## Electron capture and the optimum stripper thickness

A P$^+$ beam enters an argon stripper, and P$^{++}$ is wanted at the exit. Let $X$ be the argon areal density traversed and $F_1,F_2,F_3$ the fractions of P$^+$, P$^{++}$ and P$^{+++}$, with $F_1(0)=1$. The model has these three states, single-electron steps, constant cross-sections and no loss of particles. Stripping $1\to2$ and $2\to3$ has cross-sections $\sigma_1\neq\sigma_2$; capture $2\to1$ and $3\to2$ has $\kappa_2$ and $\kappa_3$:

$$F_1'=-\sigma_1F_1+\kappa_2F_2,\qquad F_2'=\sigma_1F_1-(\sigma_2+\kappa_2)F_2+\kappa_3F_3 .$$

### Where the assumption enters

Setting $\kappa_2=\kappa_3=0$ makes the chain one-way. Then $F_1=e^{-\sigma_1X}$ and, with $d=\sigma_1-\sigma_2$,

$$F_2=\frac{\sigma_1}{d}\left(e^{-\sigma_2X}-e^{-\sigma_1X}\right),\qquad X_0=\frac{\ln(\sigma_1/\sigma_2)}{d},\qquad F_*=e^{-\sigma_2X_0}=\left(\frac{\sigma_1}{\sigma_2}\right)^{\sigma_2/(\sigma_2-\sigma_1)} .$$

Here $X_0$ is the root of $F_2'=0$, and $F_*$ is the maximum. As $\sigma_2\to\sigma_1$, they tend to $1/\sigma_1$ and $1/e$.

### First correction

Let $F_i$ now denote the capture-free solution and $f_i$ the change linear in $\kappa_2,\kappa_3$. An ion captured from state 2 at depth $y$ restarts in state 1; one captured from state 3 restarts in state 2. Hence

$$f_2(X)=\int_0^X\left\{\kappa_2F_2(y)\left[F_2(X-y)-e^{-\sigma_2(X-y)}\right]+\kappa_3F_3(y)\,e^{-\sigma_2(X-y)}\right\}dy .$$

Because $F_2'(X_0)=0$, the peak height changes to first order by $\delta F=f_2(X_0)$. Using $\sigma_1e^{-\sigma_1X_0}=\sigma_2F_*$, the integrals give

$$\delta F=-\kappa_2F_*\frac{\sigma_1+\sigma_2-2\sigma_1\sigma_2X_0}{d^2}+\kappa_3\left[\frac{1-F_*}{\sigma_2}-\frac{F_*}{d}\left(\sigma_1X_0-\frac{\sigma_2}{\sigma_1}\right)\right].$$

The position moves by $\delta X=-f_2'(X_0)/F_2''(X_0)$, where $F_2''(X_0)=-\sigma_1\sigma_2F_*$ and

$$f_2'=\sigma_1f_1-\sigma_2f_2-\kappa_2F_2+\kappa_3F_3,\qquad f_1(X_0)=\kappa_2F_*\frac{1-\sigma_2X_0}{d}.$$

Substitution gives

$$\delta X=\kappa_3\frac{\sigma_1X_0-1}{\sigma_1d}-\kappa_2\frac{(\sigma_1+\sigma_2)X_0-2}{d^2}.$$

### Size in the argon stripper

Take assumed cross-sections $\sigma_1=$ 3 × 10⁻¹⁶ cm$^2$, $\sigma_2=$ 10⁻¹⁶ cm$^2$, $\kappa_2=$ 2 × 10⁻¹⁷ cm$^2$ and $\kappa_3=$ 3 × 10⁻¹⁷ cm$^2$. The results belong to this model.

| Quantity | No capture | Change from $\kappa_2$ | Change from $\kappa_3$ | Corrected |
|---|---:|---:|---:|---:|
| Optimum $X$ (cm$^{-2}$) | 5.49 × 10¹⁵ | −9.86 × 10¹³ | 3.24 × 10¹⁴ | 5.72 × 10¹⁵ |
| Peak P$^{++}$ fraction | 0.577 | −0.0203 | 0.0129 | 0.570 |

The optimum thickness rises by 4.1%, while the peak fraction falls by 1.3% of its capture-free value. In the height, the ions returned from P$^{+++}$ offset part of the loss to P$^+$. In the position, the $\kappa_3$ term outweighs the $\kappa_2$ term, so the optimum stripper is thicker.

Solving the same rate equations without expanding in the capture cross-sections puts the peak at 5.73 × 10¹⁵ cm$^{-2}$, with a P$^{++}$ fraction of 0.570.

The P$^{++}$ fraction without capture is compared with the full solution including capture, as a function of $X$, for $\sigma_1=$ 3 × 10⁻¹⁶ cm$^2$, $\sigma_2=$ 10⁻¹⁶ cm$^2$ and, in the full solution, $\kappa_2=$ 2 × 10⁻¹⁷ cm$^2$ and $\kappa_3=$ 3 × 10⁻¹⁷ cm$^2$. Capture makes the peak slightly lower and moves it to a thicker stripper. Beyond the peak the curves cross, and the fraction with capture then falls more slowly.

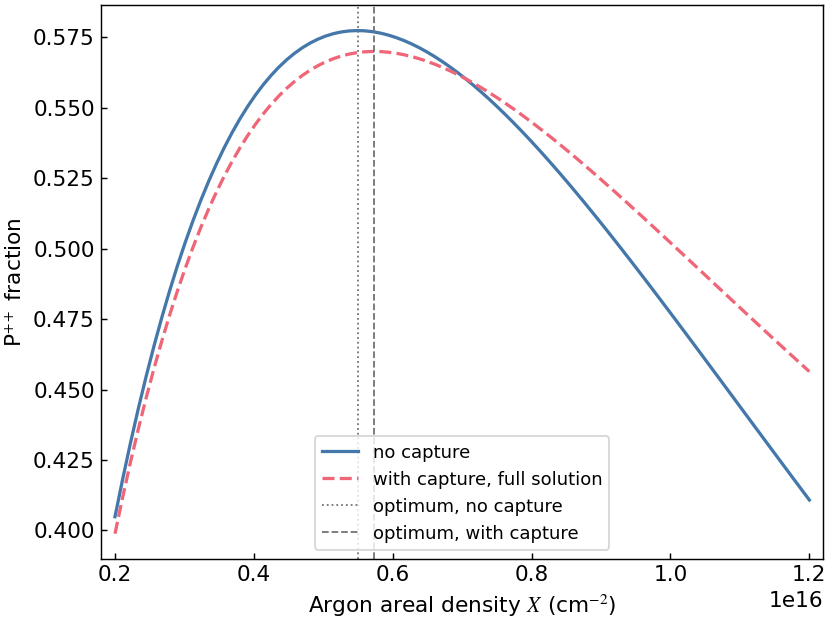

